# Bond and Pauli repulsion energies with an effective one-electron Hamiltonian

**1. At "effective Hamiltonian": the premises.** Two centres A and B are held at a fixed distance. Each carries one real, normalised spatial orbital, $a$ or $b$, and every wave function below is built from these two. The orbitals are linearly independent and their overlap $s=\langle a|b\rangle$ is not zero. The sign of $b$ is chosen to make $s$ positive, and the Cauchy–Schwarz inequality then gives $0<s<1$.

The Hamiltonian for $n$ electrons is

$$H=\sum_{i=1}^{n}h(i),\tag{1}$$

where $h$ is a real Hermitian operator that does not act on spin. "Effective" stands for two premises: whatever is kept of the electron repulsion is contained in $h$, and the same $h$, $a$ and $b$ serve for all states that are compared at a given distance. From the matrix elements $h_{aa}$, $h_{bb}$ and $h_{ab}=h_{ba}$ we form the mean diagonal element and the reduced resonance integral,

$$\alpha=\tfrac12(h_{aa}+h_{bb}),\qquad \beta=h_{ab}-s\alpha.\tag{2}$$

The centres are equal, $h_{aa}=h_{bb}=\alpha$, except in comment 13. Energies are quoted as

$$\Delta E=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}-n\alpha.\tag{3}$$

The zero $n\alpha$ belongs to the same distance as the state $\Psi$, so the nuclear repulsion cancels from $\Delta E$. A negative $\Delta E$ is called a bond energy and a positive one a repulsion.

**2. At "reduced": why $\beta$ takes the place of $h_{ab}$.** Adding a constant $c$ to $h$ changes no eigenfunction and no $\Delta E$. It raises $h_{aa}$ and $h_{bb}$ by $c$, and because the orbitals overlap it also raises $h_{ab}$ by $cs$. The value and even the sign of $h_{ab}$ therefore depend on the zero of energy. In $\beta$ the changes cancel, since $(h_{ab}+cs)-s(\alpha+c)=\beta$. The choice $c=-\alpha$ defines the shifted operator $\tilde h=h-\alpha$, with

$$\tilde h_{aa}=\tilde h_{bb}=0,\qquad \tilde h_{ab}=\beta,\tag{4}$$

and $\Delta E$ is the expectation value of $\sum_i\tilde h(i)$.

Reversing the sign of $b$ reverses both $s$ and $\beta$, so the product $\beta s$ is independent of the phase convention. We take $\beta<0$ for $s>0$ as a further premise. The algebra does not use it, but it decides which states are bonding.

**3. At "matrix elements between determinants": the rule for overlapping orbitals.** A plain letter denotes a spin orbital with spin up, and a barred letter one with spin down. A Slater determinant of spin orbitals $\chi_i$ is

$$D=|\chi_1\cdots\chi_n|=\frac{1}{\sqrt{n!}}\sum_P\operatorname{sgn}(P)\,\chi_{P1}(1)\cdots\chi_{Pn}(n),$$

where $P$ runs over the permutations. The overlap of two determinants $D$ and $D'$ is a double sum, over permutations $P$ and $Q$, of products of one-electron overlaps. Each term, with its sign, is fixed by the relative permutation $QP^{-1}$, and each relative permutation occurs $n!$ times. This cancels the prefactor and leaves

$$\langle D|D'\rangle=\det\langle\chi_i|\chi'_j\rangle.\tag{5}$$

No orthogonality was used. To obtain the Hamiltonian from the same rule, introduce a parameter $\lambda$ and the operator

$$G(\lambda)=\prod_{i=1}^n\bigl[1+\lambda\tilde h(i)\bigr]=1+\lambda(H-n\alpha)+O(\lambda^2).$$

Acting on $D'$, it replaces each $\chi'_j$ by $(1+\lambda\tilde h)\chi'_j$ and so produces another determinant. Equation (5) then gives

$$\langle D|G(\lambda)|D'\rangle=\det\bigl(\langle\chi_i|\chi'_j\rangle+\lambda\langle\chi_i|\tilde h|\chi'_j\rangle\bigr).\tag{6}$$

On the left, the coefficient of $\lambda$ is the matrix element of $H-n\alpha$. On the right, it is the sum of the elements of $\tilde h$, each multiplied by its cofactor in the overlap matrix, which is Löwdin's rule.

**4. At "and similarly for the other states": one formula for all of them.** By (4), the matrix in (6) has three kinds of entry. An entry is 0 between opposite spins, 1 between identical spin orbitals, and $s+\lambda\beta$ between $a$ and $b$ of the same spin. It is thus the overlap matrix with $s$ replaced by $s+\lambda\beta$.

Let $\Psi$ be a combination of determinants with fixed real coefficients. By (5) its squared norm $N(s)=\langle\Psi|\Psi\rangle$ is a polynomial in $s$. The replacement applies to every term of this polynomial, so that

$$\langle\Psi|G(\lambda)|\Psi\rangle=N(s+\lambda\beta).$$

Differentiating at $\lambda=0$ gives $\langle\Psi|H-n\alpha|\Psi\rangle=\beta N'(s)$, and division by the norm gives

$$\Delta E=\beta\,\frac{N'(s)}{N(s)}=\beta\,\frac{d\ln N}{ds}.\tag{7}$$

The coefficients are held fixed in this derivative, so we write the wave functions without normalisation factors. With $\beta<0$, a state is bonding if its norm grows with $s$ and repulsive if its norm shrinks. If $N$ is a product of factors, their contributions to $\Delta E$ add.

**5. At "the overlap of the structures": one factor for each spin.** Write the spin-up orbitals first in each determinant, and write $a$ before $b$ within one spin. For two determinants with the same numbers of up and down spins, the matrix in (5) is then block diagonal. Its determinant is a spin-up factor times a spin-down factor.

A block that is empty, or that holds the same single orbital on both sides, gives the factor 1. A block that holds $a$ on one side and $b$ on the other gives $s$. A block that holds both orbitals on both sides gives

$$\det\begin{pmatrix}1&s\\ s&1\end{pmatrix}=1-s^2.$$

Two spatial orbitals cannot hold three electrons of one spin, so this list is complete.

**6. At "the one-electron bond".** The structures $a$ and $b$ each have $N=1$ and hence $\Delta E=0$. Their combinations $a\pm b$ have $N=2(1\pm s)$, and (7) gives the energies

$$\varepsilon_+=\frac{\beta}{1+s},\qquad \varepsilon_-=-\frac{\beta}{1-s}.\tag{8}$$

The equal mixing follows from the variational principle. For a general combination $c_aa+c_bb$, a stationary value $x$ of $\Delta E$ requires

$$-xc_a+(\beta-sx)c_b=0,\qquad(\beta-sx)c_a-xc_b=0.$$

A nonzero solution exists when $x^2=(\beta-sx)^2$. The two roots are the energies (8), and they belong to $c_a=\pm c_b$. The lower one is the one-electron bond energy, $\Delta E_1=\beta/(1+s)$. Since each structure alone lies at zero, the whole of this energy comes from the resonance between them.

**7. At "the covalent pair": which sign is the singlet, and where the extra $s$ comes from.** With one electron on each centre and opposite spins there are two determinants, $|a\bar b|$ and $|b\bar a|$. Expanding them, with electron 1 written first in each product, gives

$$\Psi_S=|a\bar b|+|b\bar a|=(ab+ba)\,\frac{\uparrow\downarrow-\downarrow\uparrow}{\sqrt2},$$

$$\Psi_T=|a\bar b|-|b\bar a|=(ab-ba)\,\frac{\uparrow\downarrow+\downarrow\uparrow}{\sqrt2}.$$

The spin factors identify $\Psi_S$ as the singlet, which is the covalent or Heitler–London structure, and $\Psi_T$ as the triplet component with $M_S=0$. Exchanging two columns changes the sign of a determinant, so the same singlet can be written $|a\bar b|-|\bar ab|$.

By comment 5 each determinant has norm 1, and their mutual overlap is $s\cdot s$, one factor from each spin. Hence $N=2(1\pm s^2)$, and (7) yields

$$\Delta E_S=\frac{2\beta s}{1+s^2},\qquad \Delta E_T=-\frac{2\beta s}{1-s^2}.\tag{9}$$

The numerator is the coefficient of $\lambda$ in $(s+\lambda\beta)^2$. In passing from one determinant to the other, both electrons change their orbital. A term of (1) acts on one of them and supplies $\beta$, while the other supplies the overlap $s$. Either electron can be the one acted on, which gives the factor 2.

**8. At "the reference energy": a state that lies at the zero.** The single determinant $|a\bar b|$ has $N=1$, so its $\Delta E$ vanishes for every $s$. For two electrons, the zero of (3) is therefore the energy of this determinant. It equals $\tfrac12(\Psi_S+\Psi_T)$ and contains the singlet and the triplet with the weights $(1+s^2)/2$ and $(1-s^2)/2$. A spin-free Hamiltonian does not couple the two, and their weighted energies, $\beta s$ and $-\beta s$, cancel.

Because the weights differ, the zero does not lie midway between the two levels. The triplet rises by more than the singlet falls, in the ratio $(1+s^2)/(1-s^2)$, and their separation is

$$\Delta E_T-\Delta E_S=-\frac{4\beta s}{1-s^4}.$$

**9. At "Pauli repulsion": why three cases share one expression.** The triplet component $|ab|$ has one block that holds both orbitals, so $N=1-s^2$, and (7) reproduces $\Delta E_T$. The plain product $a(1)b(2)$ has $\Delta E=0$ by (4). The repulsion is thus a consequence of antisymmetry.

Its origin can be located in one orbital. Subtracting a multiple of one column from another leaves a determinant unchanged, so $|ab|=|ab'|$ with $b'=b-sa$. The orbital $b'$ is orthogonal to $a$, and it has $\langle b'|b'\rangle=1-s^2$ and $\langle b'|\tilde h|b'\rangle=-2\beta s$. The quotient is $\Delta E_T$: the repulsion is the energy needed to make one orbital orthogonal to the other orbital of the same spin.

A single three-electron structure, with a pair on A and one electron on B, is $\Phi_A=|ab\bar a|$. Its spin-up block gives $1-s^2$ and its spin-down block gives 1. Two closed shells form the determinant $|ab\bar a\bar b|$, in which each block gives $1-s^2$. With $N=1-s^2$ and $N=(1-s^2)^2$, equation (7) gives

$$\Delta E_{3}=-\frac{2\beta s}{1-s^2},\qquad \Delta E_4=-\frac{4\beta s}{1-s^2}.\tag{10}$$

A determinant therefore has one repulsion $\Delta E_T$ for each spin direction in which both orbitals are occupied. The triplet $|ab|$ and the three-electron structure have one such direction, and the four-electron state has two.

**10. At "the resonating three-electron bond": the sign and the factor $1-3s$.** The second three-electron structure, with the pair on B, is $\Phi_B=|ab\bar b|$. It has the same norm and energy as $\Phi_A$. In their mutual overlap the spin-up block gives $1-s^2$ and the spin-down block gives $s$. The combinations $\Phi_A\pm\Phi_B$ therefore have

$$N=2(1-s^2)\pm2s(1-s^2)=2(1-s^2)(1\pm s).$$

The logarithmic derivative splits into two terms. For the upper sign,

$$\Delta E_{3,\mathrm{res}}=-\frac{2\beta s}{1-s^2}+\frac{\beta}{1+s}=\frac{\beta(1-3s)}{1-s^2},\tag{11}$$

where the last step uses $1/(1+s)=(1-s)/(1-s^2)$. The lower sign gives $-\beta(1+3s)/(1-s^2)$, which is positive and lies above (11). The sign of the lower-energy combination depends on the order of the columns. Since $|a\bar ab|=-\Phi_A$ and $|b\bar ba|=\Phi_B$, the same state is, up to an overall sign, $|a\bar ab|-|b\bar ba|$.

Equation (11) is one Pauli repulsion, from the two spin-up electrons, plus one one-electron bond, from the spin-down electron shared between the centres. The resonance energy, measured from a single structure, is thus $\Delta E_1$. The state is bonding for $s<1/3$ and repulsive for $s>1/3$. At $s=1/3$ the two terms are $-3\beta/4$ and $3\beta/4$, and they cancel whatever the value of $\beta$.

**11. At "the same as in molecular orbital theory": for which states.** The orbitals $\phi_\pm=(a\pm b)/\sqrt{2(1\pm s)}$ are orthonormal. The operator $\tilde h$ does not couple them, because $\langle a+b|\tilde h|a-b\rangle=\tilde h_{aa}-\tilde h_{bb}=0$. A determinant built from them has a $\Delta E$ equal to the sum of the energies (8) of its occupied spin orbitals.

Replacing $a,b$ by $\phi_+,\phi_-$ within one spin multiplies a determinant by a constant. A determinant is also linear in each column, so the spin-down orbital of $\Phi_A+\Phi_B$ is $a+b$, a multiple of $\phi_+$. It follows that

$$\Delta E_T=\varepsilon_++\varepsilon_-,\quad \Delta E_4=2\varepsilon_++2\varepsilon_-,\quad \Delta E_{3,\mathrm{res}}=2\varepsilon_++\varepsilon_-.$$

These sums agree with (9), (10) and (11). The upper level rises by more than the lower one falls, in the ratio $(1+s)/(1-s)$. At $s=1/3$ this ratio is 2, and one antibonding electron cancels two bonding ones.

The covalent pair is a mixture of two configurations:

$$ab+ba=(1+s)\,\phi_+\phi_+-(1-s)\,\phi_-\phi_-.$$

Their weights are $w_\pm=(1\pm s)^2/[2(1+s^2)]$, and $2w_+\varepsilon_++2w_-\varepsilon_-$ reproduces $\Delta E_S$. The configuration $\phi_+\phi_+$, which is proportional to $ab+ba+aa+bb$ and so includes the ionic structures, lies lower:

$$\Delta E_S-2\varepsilon_+=-\frac{2\beta(1-s)}{(1+s)(1+s^2)}>0.$$

Thus $\Delta E_S$ is an expectation value and is not the lowest two-electron eigenvalue of (1) in this orbital space. The restriction of the pair to the covalent structure is a premise of the result.

**12. At "charge in the bond": the energy as an overlap population.** Let $P_{aa}$, $P_{bb}$ and $P_{ab}$ be the coefficients of the spin-summed one-particle density matrix, so that the electron density is $P_{aa}a^2+P_{bb}b^2+2P_{ab}\,ab$. Integration gives $n=P_{aa}+P_{bb}+q$, where $q=2sP_{ab}$ is the Mulliken overlap population. The same coefficients give the expectation value of $\sum_i\tilde h(i)$, in which the diagonal terms vanish by (4). Hence

$$\Delta E=2\beta P_{ab}=\frac{\beta}{s}\,q.$$

The overlap population is $s/(1+s)$ for one electron, $2s^2/(1+s^2)$ for the covalent pair and $-2s^2/(1-s^2)$ for the triplet. Bonding goes with a positive overlap population and repulsion with a negative one. For the resonating three-electron state, $q$ passes through zero at $s=1/3$.

**13. At "equal centres": which results need them.** Let $h_{aa}=\alpha+\delta$ and $h_{bb}=\alpha-\delta$, with $\alpha$ and $\beta$ still defined by (2). The entries 1 in (6) become $1+\lambda\delta$ for $a$ and $1-\lambda\delta$ for $b$. In the covalent pair, the triplet and the four-electron state they occur as the product $1-\lambda^2\delta^2$, which has no term linear in $\lambda$. The energies of these states are unchanged.

In $\Phi_A$ the spin-down block adds a factor $1+\lambda\delta$, and so adds $\delta$ to the energy. This is absorbed by taking $2h_{aa}+h_{bb}=3\alpha+\delta$ as the zero. Equations (9) and (10) therefore hold for unequal centres if each structure is measured from the sum of the diagonal elements of its occupied spin orbitals.

For one electron the secular equation becomes $x^2-\delta^2=(\beta-sx)^2$. Its lower root, measured from $\alpha$, is

$$x=-\frac{\beta s+\sqrt{\beta^2+(1-s^2)\delta^2}}{1-s^2},$$

which depends on $\delta$ and reduces to $\beta/(1+s)$ at $\delta=0$. The same root replaces the one-electron term of (11) when the mixing of $\Phi_A$ and $\Phi_B$ is optimised. As variational energies, (8) and (11) thus need equal centres, and so does the threshold $s=1/3$.

**14. At "two electrons bind more strongly than one": the condition.** For the Hamiltonian (1), two fixed orbitals on equal centres and $0<s<1$, the results are the following.

| State | $N(s)$ | $\Delta E$ |
|---|---|---|
| One-electron bond | $2(1+s)$ | $\beta/(1+s)$ |
| Covalent pair | $2(1+s^2)$ | $2\beta s/(1+s^2)$ |
| Triplet, or one three-electron structure | $1-s^2$ | $-2\beta s/(1-s^2)$ |
| Resonating three-electron bond | $2(1-s^2)(1+s)$ | $\beta(1-3s)/(1-s^2)$ |
| Four electrons | $(1-s^2)^2$ | $-4\beta s/(1-s^2)$ |

At the same $\beta$ and $s$, the first two energies stand in the ratio

$$\rho=\frac{\Delta E_S}{\Delta E_1}=\frac{2s(1+s)}{1+s^2}.\tag{12}$$

Since $2-\rho=2(1-s)/(1+s^2)$ is positive, the covalent pair gains less than twice the one-electron bond energy. The condition $\rho>1$ is equivalent to $s^2+2s-1>0$. The pair is therefore the stronger bond for $s>\sqrt2-1$, that is above 0.414, and the weaker bond below this overlap.

The energy $\Delta E$, in units of $|\beta|$ with $\beta<0$, is plotted against the overlap for the one-electron bond, the covalent pair, the resonating three-electron bond and the triplet. The pair energy $\Delta E_S$ starts from zero and falls below the one-electron energy $\Delta E_1$ at $s=\sqrt2-1$. The three-electron curve is the sum of $\Delta E_1$ and the triplet repulsion $\Delta E_T$, and it passes from bonding to repulsive at $s=1/3$.

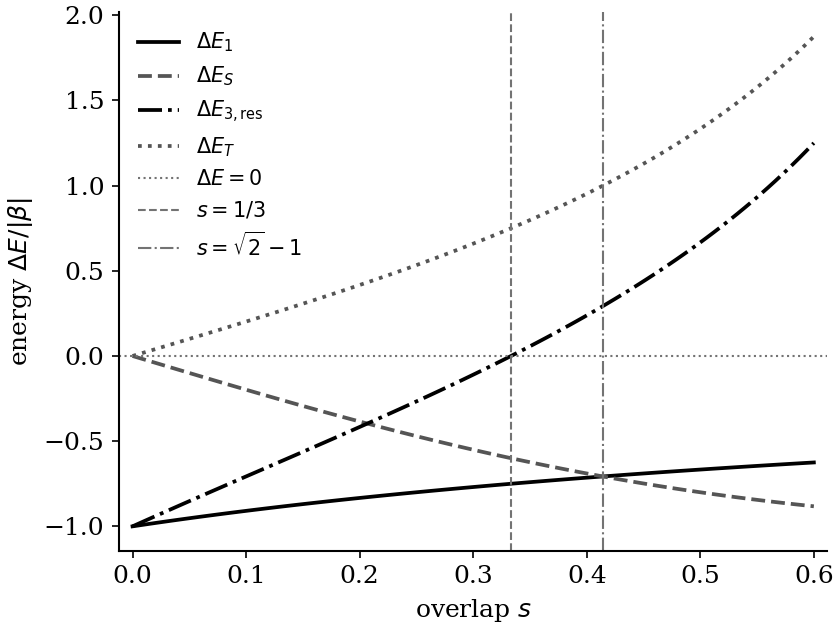

**15. At "for example": $\mathrm{H_2^+}$ versus $\mathrm{H_2}$.** In the formulas that follow, lengths are in bohr ($a_0$) and energies in hartree. Two protons are fixed at a distance $R$, and $r_a$ and $r_b$ are the distances of an electron from them. We take

$$h=-\tfrac12\nabla^2-\frac1{r_a}-\frac1{r_b},\qquad a=\frac{e^{-r_a}}{\sqrt\pi},\qquad b=\frac{e^{-r_b}}{\sqrt\pi}.$$

The orbitals are assumed to keep the form of the free-atom 1s function at every distance. For $\mathrm{H_2^+}$, $h$ is the electronic Hamiltonian. For $\mathrm{H_2}$ we assume the model (1) with this same $h$, without electron repulsion, and the covalent structure. The numbers below belong to this model.

Each orbital is an eigenfunction of its own atom with energy $-\tfrac12$, so $ha=(-\tfrac12-1/r_b)a$ and $hb=(-\tfrac12-1/r_a)b$. With the one-electron integrals $J=\langle a|r_b^{-1}|a\rangle$ and $K=\langle a|r_a^{-1}|b\rangle$, this gives

$$\alpha=-\tfrac12-J,\qquad h_{ab}=-\tfrac12s-K,\qquad \beta=sJ-K.$$

The atomic energy has cancelled from $\beta$, as comment 2 requires of a constant. For the integrals use the coordinates $\xi=(r_a+r_b)/R$, from 1 to infinity, and $\eta=(r_a-r_b)/R$, from $-1$ to 1. After integration over the azimuth the volume element is $\tfrac14\pi R^3(\xi^2-\eta^2)\,d\xi\,d\eta$. Each integrand is then a polynomial times an exponential:

$$s=\frac{R^3}{4}\iint(\xi^2-\eta^2)e^{-R\xi}\,d\xi\,d\eta=\Bigl(1+R+\frac{R^2}{3}\Bigr)e^{-R},$$

$$K=\frac{R^2}{2}\iint(\xi-\eta)e^{-R\xi}\,d\xi\,d\eta=(1+R)e^{-R},$$

$$J=\frac{R^2}{2}\iint(\xi+\eta)e^{-R(\xi+\eta)}\,d\xi\,d\eta=\frac1R-\Bigl(1+\frac1R\Bigr)e^{-2R}.$$

At three assumed distances, (8), (9) and (12) give these values.

| Quantity | $R$ = 1.4 $a_0$ | $R$ = 2.0 $a_0$ | $R$ = 4.0 $a_0$ |
|---|---|---|---|
| $s$ | 0.753 | 0.586 | 0.189 |
| $\beta$ (eV) | −3.61 | −3.51 | −1.21 |
| $\mathrm{H_2^+}$, $\Delta E_1$ (eV) | −2.06 | −2.21 | −1.01 |
| $\mathrm{H_2}$, $\Delta E_S$ (eV) | −3.47 | −3.06 | −0.441 |
| $\mathrm{H_2}$, $\Delta E_T$ (eV) | 12.5 | 6.27 | 0.474 |
| $\rho$ | 1.68 | 1.38 | 0.435 |

The premise $\beta<0$ is met at all three distances. The entries are measured from $n\alpha$ at the same $R$, which differs from the energy of the separated fragments. For $\mathrm{H_2^+}$, the total energy relative to a hydrogen atom and a distant proton is

$$\alpha+\Delta E_1+\frac1R+\frac12=\Bigl(1+\frac1R\Bigr)e^{-2R}+\Delta E_1.$$

At 2.0 $a_0$ the first term on the right is 0.748 eV, and the sum is −1.46 eV.

The overlap falls steadily with distance, since $ds/dR=-\tfrac13R(1+R)e^{-R}$. It passes through $\sqrt2-1$ at $R$ = 2.69 $a_0$, where the two bond energies of the model are equal. At the two shorter distances of the table the covalent pair of $\mathrm{H_2}$ is the stronger bond, by a factor below 2, and at 4.0 $a_0$ the one-electron bond of $\mathrm{H_2^+}$ is the stronger.